# Huang and transverse polar diffuse scattering: limits and crossovers

Diffuse intensity near a Bragg peak of a perovskite capacitor dielectric can come from strain around defects or from polarisation fluctuations. The two differ in their dependence on the direction and length of the offset $\mathbf q$ from the reciprocal lattice vector $\mathbf G$. The example is a model of cubic $\mathrm{PbMg_{1/3}Nb_{2/3}O_3}$ near (100) and (110).

## Premises

- Fields transform as $u(\mathbf q)=\int u(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, and $\mathbf n=\mathbf q/q$, $\hat{\mathbf G}=\mathbf G/G$, $\cos\theta=\hat{\mathbf G}\cdot\mathbf n$.
- $q\ll G$, $|\mathbf G\cdot\mathbf u|\ll1$, and $1/q$ exceeds the defect core size.
- Defects are dilute (fraction $c$ per cell), randomly placed and uncoupled to the polarisation. Scattering from site occupancy is left out.
- The medium is elastically isotropic, with longitudinal modulus $C_L$ and shear modulus $\mu$.

To first order, $N$ cells of volume $v$ scatter with amplitude $-iF\,\mathbf G\cdot\mathbf u(\mathbf q)/v$.

## The two intensities

**Strain.** An elastic dipole $P_{jk}$ obeys $C_{ijkl}\partial_j\partial_l u_k=P_{ij}\partial_j\delta(\mathbf r)$. Hence $u_i(\mathbf q)=-i\,g_{ij}P_{jk}n_k/q$, where $g$ is the inverse of the Christoffel matrix $C_{ijkl}n_jn_l$, and

$$\frac{I_H}{N}=\frac{c|F|^2}{v^2q^2}\,\big|G_i g_{ij}P_{jk}n_k\big|^2,\qquad g=\frac{\mathbf n\mathbf n^T}{C_L}+\frac{1-\mathbf n\mathbf n^T}{\mu}.$$

For a dilatation $P_{jk}=P_0\delta_{jk}$ this becomes $A|F|^2G^2\cos^2\theta/q^2$, with $A=c\,[P_0/(C_Lv)]^2$. It vanishes for $\mathbf q\perp\mathbf G$.

**Polarisation.** Take the energy density $P^2/(2\varepsilon_0\chi)+\tfrac K2|\nabla\mathbf P|^2$. A longitudinal wave adds the depolarising energy $P^2/(2\varepsilon_0\varepsilon_b)$, where $\varepsilon_b$ is the background permittivity. Let $\kappa^2=1/(\varepsilon_0\chi K)=1/\xi^2$ and $M=\chi/\varepsilon_b$. Let the polar displacement pattern have effective charge $Z$ and structure factor $F_p$. Equipartition gives

$$\frac{I_P}{N}=B|F_p|^2G^2\left[\frac{\sin^2\theta}{\kappa^2+q^2}+\frac{\cos^2\theta}{\kappa^2(1+M)+q^2}\right],\qquad B=\frac{v k_BT}{Z^2K}.$$

For $M\to\infty$ the bracket times $G^2$ is $[G^2-(\mathbf G\cdot\mathbf n)^2]/(\kappa^2+q^2)$.

## Dimensional analysis

$P_0$ is an energy and $C_Lv$ is an energy, so $A$ is a pure number, as is $B$. For dilatation centres, the ratio $I_P/I_H$ depends on four groups:

$$x=q\xi,\quad \theta,\quad M,\quad \beta=\frac{B|F_p|^2}{A|F|^2}.$$

At fixed $K$, $\beta$ scales as $T/(cP_0^2)$.

## Limits

**Wavevector.** The transverse polar factor is
$$\frac1{1+x^2}=1-x^2+\dots\ (x\ll1),\qquad \frac1{x^2}\Big(1-\frac1{x^2}+\dots\Big)\ (x\gg1).$$
The leading forms meet at $q=\kappa$. The Huang term has no such plateau.

**Depolarisation.** At equal $q$, the longitudinal-to-transverse polar ratio is $(1+x^2)/(1+x^2+M)$. It tends to $1-M/(1+x^2)$ for small $M$ and to $\frac{1+x^2}{M}\big(1-\frac{1+x^2}{M}\big)$ for large $M$. It equals 1/2 at $q_M=\kappa\sqrt{M-1}$ when $M>1$.

**Angle.** For dilatation centres and $M\to\infty$, the polar part is the larger within an angle $\psi$ of the plane normal to $\mathbf G$:
$$\tan\psi=\frac{\sqrt\beta\,x}{\sqrt{1+x^2}},\qquad \psi=\sqrt\beta\,x\Big[1-\Big(\frac12+\frac\beta3\Big)x^2+\dots\Big].$$
This wedge closes linearly as $q\to0$. For $x\gg1$, $\tan\psi\to\sqrt\beta\,[1-1/(2x^2)]$.

**Strength.** For dilatation centres and $M\to\infty$, along a fixed direction, equality of the two parts reads $1/x^2=\rho/(1+x^2)$ with $\rho=\beta\tan^2\theta$, so
$$q_c=\frac{\kappa}{\sqrt{\rho-1}}\quad(\rho>1).$$
For $\rho\gg1$, $q_c\approx\kappa\rho^{-1/2}[1+1/(2\rho)]$. As $\rho\to1$ from above, $q_c$ diverges. For $\rho\le1$ the Huang part is the larger at every $q$ within the premises.

## Tetragonal dipoles separate (100) from (110)

Let $P=P_0\,1+D(\mathbf a\mathbf a^T-\tfrac13)$, with $\mathbf a$ equally often along each cube axis. For $\mathbf q\perp\mathbf G$ the amplitude contains $D(\hat{\mathbf G}\cdot\mathbf a)(\mathbf a\cdot\mathbf n)/\mu$. It is zero at (100) with $\mathbf q\parallel[010]$. At (110) with $\mathbf q\parallel[1\bar10]$ its mean square is $D^2/(6\mu^2)$. The Huang intensity there is $A|F|^2G^2\delta/q^2$, with
$$\delta=\frac16\left(\frac{D\,C_L}{\mu P_0}\right)^2.$$
The crossover formula holds again, with $\rho=\beta/\delta$.

## Numbers for the model

The temperature is 300 K. All other parameters are assumed:

| Parameter | Assumed value |
|---|---|
| Cell edge $a$ | 0.4 nm |
| $C_L$, $\mu$ | 200 GPa, 70 GPa |
| $P_0$, $D$ | 20 eV, 5 eV |
| $c$ | 0.05 |
| $\chi$, $\varepsilon_b$ | 5000, 5 |
| $\xi$ | 2 nm |
| $Z$ | 4 elementary charges |
| $\lvert F_p/F\rvert^2$, both reflections | 1 |

They give $A=$ 0.00313, $B=$ 0.00714, $\beta=$ 2.28 and $\delta=$ 0.0850. The intensities per cell, divided by $|F|^2$, at $q=$ 0.02 $\times\,2\pi/a=$ 0.314 nm⁻¹ are:

| Reflection | $\mathbf q$ along | Huang | Polar |
|---|---|---|---|
| (100) | [100] | 7.94 | 0.00704 |
| (100) | [010] | 0 | 5.05 |
| (110) | [110] | 15.7 | 0.0141 |
| (110) | $[1\bar10]$ | 1.33 | 10.1 |

The longitudinal Huang entries include the factors $1+\tfrac29(D/P_0)^2$ at (100) and $1+\tfrac1{18}(D/P_0)^2$ at (110), from the same orientation average.

The crossovers are:

- **Polar plateau:** $\kappa=$ 0.500 nm⁻¹.
- **Depolarisation:** $q_M=$ 15.8 nm⁻¹, beyond the zone boundary $\pi/a=$ 7.85 nm⁻¹ on a cube axis.
- **Oblique cut, $\theta=\pi/4$, $D=0$:** $q_c=$ 0.442 nm⁻¹ for $M\to\infty$, and 0.441 nm⁻¹ for the finite $M$ of the model. The cut runs along [110] at (100), or along [100] at (110).
- **Transverse cut at (110):** $q_c=$ 0.0984 nm⁻¹. Below it the Huang part is the larger.
- **Wedge at the tabulated $q$, $D=0$, $M\to\infty$:** $\psi=$ 38.8 degrees.

Transverse intensity at (110) therefore does not by itself establish polar fluctuations. In this model the [010] cut at (100) isolates them, because the tetragonal dipoles drop out there.

The plot below shows the two parts of the intensity at (110) for $\mathbf q\parallel[1\bar10]$, at 300 K and with the assumed parameters of the model held fixed. The Huang part keeps rising as $q$ falls and overtakes the polar part below $q_c=$ 0.0984 nm⁻¹, where the polar part is already on its plateau. Well above $\kappa$ both fall as $1/q^2$, with the polar part the larger.

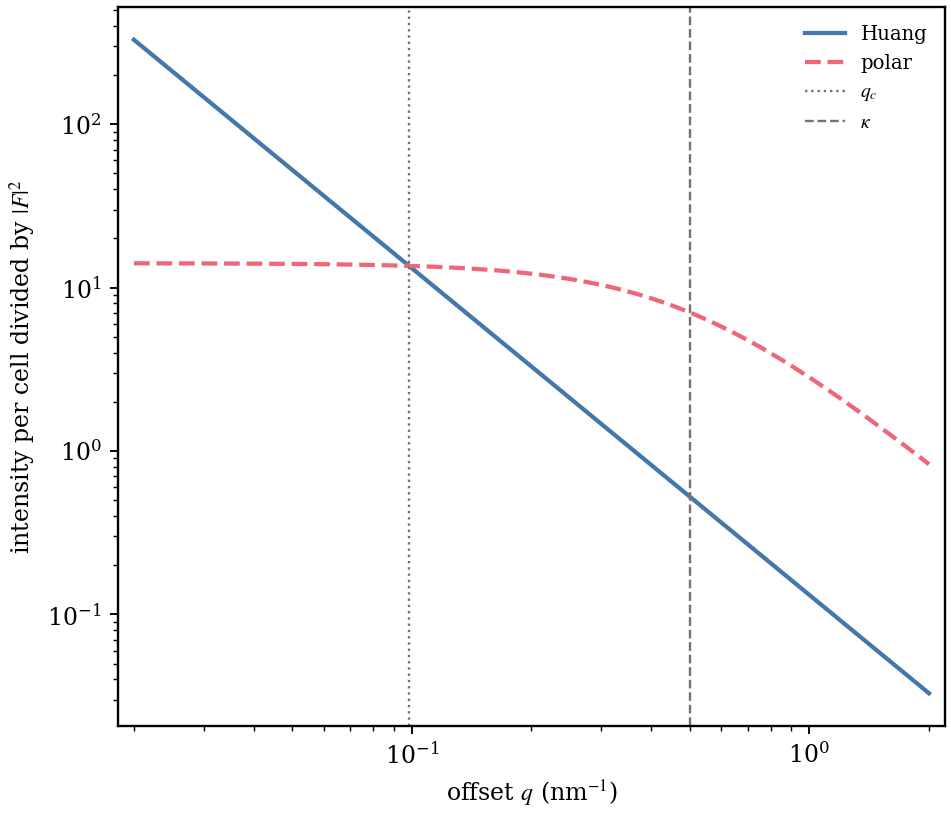

